\section*{Tilt and twist of alkyl chains on a metal from methylene infrared intensities}

\subsection*{Result and premises}

Let $R_s$ and $R_a$ be the integrated intensities of the symmetric and antisymmetric CH$_2$ stretch bands of a monolayer on a metal, each divided by the intensity of the same band in an isotropic layer of equal chain density. All-trans chains with a common tilt $\theta$ and a common twist $\psi$ obey
\begin{equation}\label{eq:result}
\sin^2\theta=\frac{R_s+R_a}{3},\qquad \tan^2\psi=\frac{R_a}{R_s}.
\end{equation}
The tilt is the angle between the chain axis and the surface normal. The twist is the rotation of the carbon plane about the chain axis, counted from the position in which that plane contains the normal. Both angles are reported between $0$ and $\pi/2$. The premises are these.

\begin{enumerate}
\item The carbon atoms form a planar zigzag. Each H--C--H plane is perpendicular to the chain axis, and the carbon plane bisects the H--C--H angle. The methylene groups vibrate harmonically and independently, and each of the two equivalent C--H bonds changes the dipole moment along its own direction. Bands of the end groups are not counted.
\item The azimuths of the chains are uniformly distributed, and the methylene groups are spread evenly through the thickness of the film.
\item Absorption is weak: a band intensity is proportional to the sum of $|\boldsymbol{\mu}\cdot\mathbf{E}|^2$ over the groups, with $\boldsymbol{\mu}$ the transition dipole and $\mathbf{E}$ the field calculated without the resonances. Film and reference have the same number of chains per unit area, thickness, isotropic background permittivity, magnitudes of the transition dipoles, substrate and illumination.
\item The electric field in the film lies along the surface normal.
\end{enumerate}

Premise 4 is the limit $\eta\to0$, where $\eta$ is the ratio of the mean square tangential field to the mean square normal field in the film. For $0<\eta<2$, Eq.~\eqref{eq:result} holds with each $R_j$ replaced by
\begin{equation}\label{eq:corr}
\tilde R_j=R_j-\frac{3\eta}{2-\eta}\,(1-R_j),\qquad j=s,a.
\end{equation}
Problems 1 to 5 prove these statements, Problem 6 derives their sensitivity to errors and disorder, and Problem 7 applies them to octadecylphosphonic acid on oxidised aluminium.

\subsection*{Problem 1. Directions of the transition dipoles}

Let $\hat{\mathbf{c}}$ point along the chain, $\hat{\mathbf{s}}$ along the H--C--H bisector of one group, and $\hat{\mathbf{a}}=\hat{\mathbf{c}}\times\hat{\mathbf{s}}$ along the normal to the carbon plane. Show that in every group of the chain the symmetric stretch is polarised along $\pm\hat{\mathbf{s}}$ and the antisymmetric stretch along $\pm\hat{\mathbf{a}}$.

\textbf{Solution.} With an H--C--H angle $2\gamma$, the two bonds have the unit vectors $\hat{\mathbf{b}}_\pm=\hat{\mathbf{s}}\cos\gamma\pm\hat{\mathbf{a}}\sin\gamma$. Reflection in the carbon plane exchanges their extensions $r_+$ and $r_-$. The even and odd combinations $Q_s=(r_++r_-)/\sqrt2$ and $Q_a=(r_+-r_-)/\sqrt2$ therefore do not mix, and they are the two stretch coordinates. If $q$ is the dipole derivative of one bond, the dipole moment changes by
\begin{equation}\label{eq:dipole}
q\,(r_+\hat{\mathbf{b}}_++r_-\hat{\mathbf{b}}_-)=\sqrt2\,q\,\bigl(Q_s\cos\gamma\;\hat{\mathbf{s}}+Q_a\sin\gamma\;\hat{\mathbf{a}}\bigr).
\end{equation}
Thus $Q_s$ couples to the field along $\hat{\mathbf{s}}$ and $Q_a$ to the field along $\hat{\mathbf{a}}$. The next group of the zigzag follows from a half turn about the chain axis and a shift along it, which reverses both $\hat{\mathbf{s}}$ and $\hat{\mathbf{a}}$. Intensities contain the squares of the projections, so one orthonormal frame $(\hat{\mathbf{s}},\hat{\mathbf{a}},\hat{\mathbf{c}})$ describes the whole chain.

\subsection*{Problem 2. Projections on the surface normal}

Let the $z$ axis point out of the metal. Show that
\begin{equation}\label{eq:proj}
s_z=-\sin\theta\cos\psi,\qquad a_z=\sin\theta\sin\psi,\qquad c_z=\cos\theta .
\end{equation}

\textbf{Solution.} Start from an upright chain with $(\hat{\mathbf{s}},\hat{\mathbf{a}},\hat{\mathbf{c}})$ along $(x,y,z)$. Rotate it by $\psi$ about $z$, then by $\theta$ about $y$, and finally by the azimuth $\chi$ about $z$. All rotations are right-handed and about fixed axes. The first two give
\begin{equation}\label{eq:rot}
D_y(\theta)D_z(\psi)=
\begin{pmatrix}
\cos\theta\cos\psi & -\cos\theta\sin\psi & \sin\theta\\
\sin\psi & \cos\psi & 0\\
-\sin\theta\cos\psi & \sin\theta\sin\psi & \cos\theta
\end{pmatrix},
\end{equation}
whose columns are the rotated $\hat{\mathbf{s}}$, $\hat{\mathbf{a}}$ and $\hat{\mathbf{c}}$. The last rotation leaves the third row unchanged, and that row is Eq.~\eqref{eq:proj}. At $\psi=0$ one has $a_z=0$: the normal to the carbon plane lies in the surface, so the carbon plane contains the surface normal, as the convention requires.

\subsection*{Problem 3. The field above an oxidised metal}

A model metal of real relative permittivity $-M$, with $M>0$, fills $z<0$. It carries an oxide of thickness $d_o$ and permittivity $\varepsilon_o>1$, and on this lies the film, with $d_f$ and $\varepsilon_f>1$. All media are nonmagnetic. A p-polarised wave with $k=2\pi\tilde\nu$, where $\tilde\nu$ is the wavenumber, arrives from vacuum in the $xz$ plane at an angle $\varphi>0$ to the normal. Show that for thin layers
\begin{equation}\label{eq:eta}
\eta=\frac{\overline{|E_x|^2}}{\overline{|E_z|^2}}
=\frac{\varepsilon_f^2}{3\sin^2\varphi}\,\bigl(g_1^2+g_1g_2+g_2^2\bigr),
\end{equation}
where the bar averages over the thickness of the film and
\begin{equation}\label{eq:g}
\begin{aligned}
g_0&=\frac{\sqrt{M+\sin^2\varphi}}{M},\\
g_1&=g_0+kd_o\Bigl(1-\frac{\sin^2\varphi}{\varepsilon_o}\Bigr),\\
g_2&=g_1+kd_f\Bigl(1-\frac{\sin^2\varphi}{\varepsilon_f}\Bigr).
\end{aligned}
\end{equation}

\textbf{Solution.} Write the magnetic field, which points along $y$, as $H(z)\exp(ikx\sin\varphi-i\omega t)$. Let $Z_0$ be the impedance of vacuum, and define $G$ by $E_x=iZ_0G$. In a medium of permittivity $\varepsilon$, the two components of the Amp\`ere--Maxwell law and the $y$ component of Faraday's law give
\begin{equation}\label{eq:maxwell}
E_z=-\frac{Z_0\sin\varphi}{\varepsilon}\,H,\qquad
\frac{dH}{dz}=-k\varepsilon G,\qquad
\frac{dG}{dz}=k\Bigl(1-\frac{\sin^2\varphi}{\varepsilon}\Bigr)H .
\end{equation}
The tangential quantities $H$ and $G$ are continuous at each interface. In the metal the solution that decays with depth is $H=H_0\exp\bigl(kz\sqrt{M+\sin^2\varphi}\bigr)$, so $G=g_0H_0$ at its surface.

Put $H=H_0$ across both layers. The last of Eqs.~\eqref{eq:maxwell} then makes $G/H_0$ rise linearly, from $g_0$ to $g_1$ in the oxide and from $g_1$ to $g_2$ in the film. By the second equation the relative change of $H$ is at most
\begin{equation}\label{eq:thin}
\delta=k\,(\varepsilon_od_o+\varepsilon_fd_f)\,g_2 ,
\end{equation}
so ``thin'' means $\delta\ll1$. The mean square of a linear function running from $g_1$ to $g_2$ is $(g_1^2+g_1g_2+g_2^2)/3$. In the film $|E_z|=Z_0|H_0|\sin\varphi/\varepsilon_f$, and division gives Eq.~\eqref{eq:eta}.

As $M\to\infty$, $kd_o\to0$ and $kd_f\to0$, all three $g$ vanish and $\eta\to0$. Premise 4 thus holds in this limit even though the chains stand on a dielectric and do not touch the metal.

\subsection*{Problem 4. Intensities relative to the isotropic layer}

Show that a band whose dipoles lie along unit vectors with normal component $\pm u_z$ has the intensity ratio
\begin{equation}\label{eq:ratio}
R=\frac{3\,\bigl[(2-\eta)\,u_z^2+\eta\bigr]}{2\,(1+\eta)},
\end{equation}
and deduce Eq.~\eqref{eq:corr}.

\textbf{Solution.} For a unit vector $\hat{\mathbf{u}}$ in the p-polarised field,
\begin{equation}
|\hat{\mathbf{u}}\cdot\mathbf{E}|^2=u_x^2|E_x|^2+u_z^2|E_z|^2+2u_xu_z\,\mathrm{Re}(E_xE_z^*).
\end{equation}
At fixed $u_z$ the component $u_x$ is $\sqrt{1-u_z^2}$ times the cosine of a uniformly distributed azimuth. The cross term therefore averages to zero, and $u_x^2$ averages to $(1-u_z^2)/2$. Summing over the film, with $n$ chains per unit area, gives
\begin{equation}\label{eq:intensity}
I_j=C_j\,n\,\overline{|E_z|^2}\,\Bigl[u_z^2+\frac{\eta}{2}\,(1-u_z^2)\Bigr],
\end{equation}
where $C_j$ contains the squared transition dipole and the number of groups per chain.

In the isotropic layer $u_z$ is uniform between $-1$ and $1$, so the mean of $u_z^2$ is $1/3$ and the bracket becomes $(1+\eta)/3$. By premise 3 the factor in front of the bracket is the same in both layers. It cancels band by band, which leaves Eq.~\eqref{eq:ratio}. Solving that equation for $3u_z^2$ gives
\begin{equation}\label{eq:tilde}
3u_z^2=\frac{2(1+\eta)R-3\eta}{2-\eta}=R-\frac{3\eta}{2-\eta}\,(1-R)=\tilde R .
\end{equation}
This is Eq.~\eqref{eq:corr}; at $\eta=0$ it reduces to $R=3u_z^2$.

\subsection*{Problem 5. Inversion for the two angles}

Prove Eq.~\eqref{eq:result}, and find which pairs of ratios determine an orientation.

\textbf{Solution.} Take $\eta=0$; for finite $\eta$ read $\tilde R_j$ for $R_j$. By Problem 1, $u_z$ is $s_z$ for the symmetric band and $a_z$ for the antisymmetric band. Equations~\eqref{eq:proj} and \eqref{eq:tilde} give
\begin{equation}\label{eq:forward}
R_s=3\sin^2\theta\cos^2\psi,\qquad R_a=3\sin^2\theta\sin^2\psi .
\end{equation}
The sum eliminates the twist and the quotient eliminates the tilt, which proves Eq.~\eqref{eq:result}.

Each pair with $R_s\ge0$, $R_a\ge0$ and $0<R_s+R_a\le3$ corresponds to one tilt and one twist between $0$ and $\pi/2$, with $\psi=\pi/2$ when $R_s=0$. A sum above 3 contradicts the premises. Upright chains give $R_s=R_a=0$, and their twist is undetermined. The twists $\psi$, $-\psi$ and $\pi\pm\psi$ give equal intensities, so the two bands do not distinguish them.

\subsection*{Problem 6. Sensitivity to errors and disorder}

(a) At $\eta=0$, show that small changes of the ratios shift the angles by
\begin{equation}\label{eq:diff}
\begin{aligned}
d\theta&=\tfrac12\tan\theta\,\bigl(\cos^2\psi\;d\ln R_s+\sin^2\psi\;d\ln R_a\bigr),\\
d\psi&=\tfrac14\sin2\psi\,\bigl(d\ln R_a-d\ln R_s\bigr).
\end{aligned}
\end{equation}
(b) Let a fraction $w$ of the groups, spread evenly through the film, be isotropically oriented, while the rest belong to all-trans chains with angles $\theta$ and $\psi$. Show that Eq.~\eqref{eq:result} returns an apparent tilt given by
\begin{equation}\label{eq:apparent}
\sin^2\theta_{\mathrm{app}}=(1-w)\sin^2\theta+\tfrac23\,w .
\end{equation}

\textbf{Solution.} (a) The logarithmic differential of the first relation in Eq.~\eqref{eq:result} is $2\cot\theta\,d\theta=(dR_s+dR_a)/(R_s+R_a)$. By Eq.~\eqref{eq:forward}, $R_s$ and $R_a$ make up the fractions $\cos^2\psi$ and $\sin^2\psi$ of their sum, which gives the first line. The second relation yields $4\,d\psi/\sin2\psi=d\ln R_a-d\ln R_s$, which is the second line.

A common scale error, such as a wrong chain density in the reference intensities, therefore changes the tilt and leaves the twist unchanged. Independent errors of equal relative standard deviation $\sigma$ in the two ratios add in quadrature, and to first order
\begin{equation}\label{eq:sigma}
\sigma_\theta=\frac{\sigma}{2}\tan\theta\,\sqrt{\cos^4\psi+\sin^4\psi},\qquad
\sigma_\psi=\frac{\sqrt2\,\sigma}{4}\sin2\psi .
\end{equation}

(b) Equation~\eqref{eq:intensity} is linear in $u_z^2$, so a mixture has $\tilde R_j=3\langle u_z^2\rangle$, averaged over all groups. The isotropic part contributes $w$ to each ratio:
\begin{equation}\label{eq:mix}
\tilde R_j=w+(1-w)\,\tilde R_j^{\mathrm{ord}},
\end{equation}
where the ratios $\tilde R_j^{\mathrm{ord}}$ of the ordered part follow Eq.~\eqref{eq:forward}. Adding the two bands and dividing by 3 gives Eq.~\eqref{eq:apparent}.

Disorder thus draws the apparent tilt towards $\arcsin\sqrt{2/3}=54.7^\circ$. An ordered film with this tilt and $\psi=\pi/4$ has the same two intensities as an isotropic one. Since $\tilde R_j^{\mathrm{ord}}\ge0$, the fraction $w$ cannot exceed the smaller of $\tilde R_s$ and $\tilde R_a$.

\subsection*{Problem 7. Octadecylphosphonic acid on oxidised aluminium}

Octadecylphosphonic acid, CH$_3$(CH$_2$)$_{17}$PO(OH)$_2$, is used as an inhibitor monolayer on the native oxide of an aluminium wiring film. Model the stack as in Problem 3, with the assumed parameters $M=1000$, $\varepsilon_o=2.5$, $d_o=3$~nm, $\varepsilon_f=2.2$ and $d_f=2$~nm, and with one assumed wavenumber of $2900$~cm$^{-1}$ for both bands. The chains are taken to satisfy premises 1 to 3, and the angle of incidence is $80^\circ$.

The hypothetical band areas are $I_s=0.021$~cm$^{-1}$ and $I_a=0.03$~cm$^{-1}$ for the monolayer, and $0.06$~cm$^{-1}$ and $0.12$~cm$^{-1}$, respectively, for the isotropic reference. Each ratio has an independent relative standard deviation $\sigma=0.05$.

(a) Find the tilt and twist for a purely normal field. (b) Correct them for the tangential field, and find the share of the oxide in the correction. (c) Find the orientation of the ordered chains if an assumed fraction $w=0.1$ of the groups is isotropic.

\textbf{Solution.} (a) The ratios are $R_s=0.350$ and $R_a=0.250$. Equation~\eqref{eq:result} gives $\sin^2\theta=0.200$ and $\tan^2\psi=0.714$. With the standard deviations of Eq.~\eqref{eq:sigma},
\begin{equation}
\theta=26.6^\circ\pm0.5^\circ,\qquad
\psi=40.2^\circ\pm1.0^\circ .
\end{equation}
The antisymmetric band has the larger area, yet the twist is below $\pi/4$, because each band is first divided by its own reference.

(b) Equation~\eqref{eq:g} gives $g_0=0.0316$, $g_1=0.0350$ and $g_2=0.0370$. By Eq.~\eqref{eq:thin} the magnetic field changes across the layers by at most $0.080$\,\%, so the thin-layer condition is met. Equation~\eqref{eq:eta} then gives $\eta=0.00647$, and Eq.~\eqref{eq:corr} gives $\tilde R_s=0.344$ and $\tilde R_a=0.243$. The corrected angles are
\begin{equation}
\theta=26.2^\circ,\qquad \psi=40.0^\circ .
\end{equation}
The tilt falls by $0.33^\circ$ and the twist by $0.16^\circ$, each by less than its standard deviation. Setting $d_o=0$ gives $\eta=0.00532$, so the oxide accounts for $0.06^\circ$ of the change in tilt.

(c) The corrected ratios allow $w\le0.243$. For $w=0.1$, Eq.~\eqref{eq:mix} gives $\tilde R_s^{\mathrm{ord}}=0.271$ and $\tilde R_a^{\mathrm{ord}}=0.159$, and Eq.~\eqref{eq:result} gives $\theta=22.2^\circ$ and $\psi=37.4^\circ$ for the ordered chains. The tilt is lower than in (b) by $4.0^\circ$, which exceeds both the standard deviation and the field correction.

How strongly do the two angles depend on the assumed disorder? The plot shows the tilt and twist of the ordered chains against $w$, with the corrected ratios held at $\tilde R_s=0.344$ and $\tilde R_a=0.243$. Both angles fall steadily from their values in (b): as $w$ approaches its limit $\tilde R_a$, where the isotropic groups supply the whole antisymmetric band, the tilt tends to $12.2^\circ$ and the twist drops steeply towards zero.

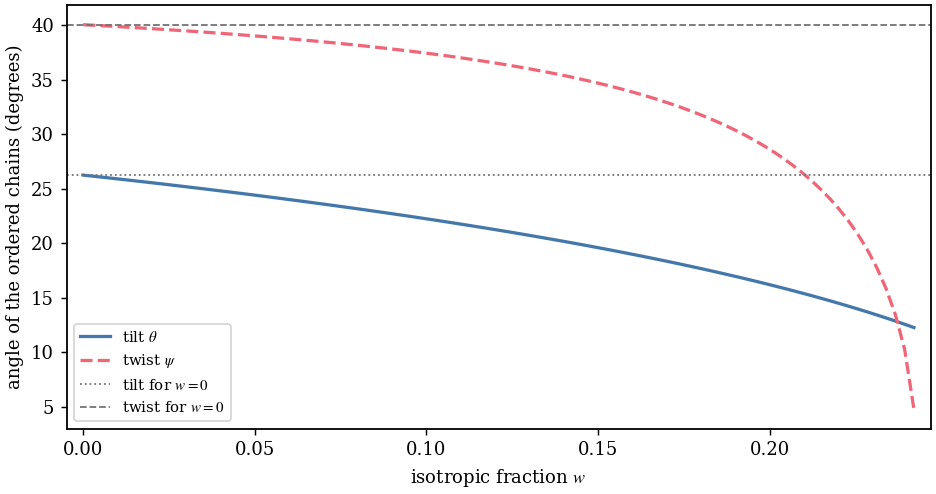

For the fully all-trans model monolayer, the band areas thus place the chain axes at $26.2^\circ$ from the normal, with the carbon planes turned by $40.0^\circ$ from the position that contains the normal. If an isotropic fraction is present, Eq.~\eqref{eq:apparent} makes this tilt an upper bound on that of the ordered chains.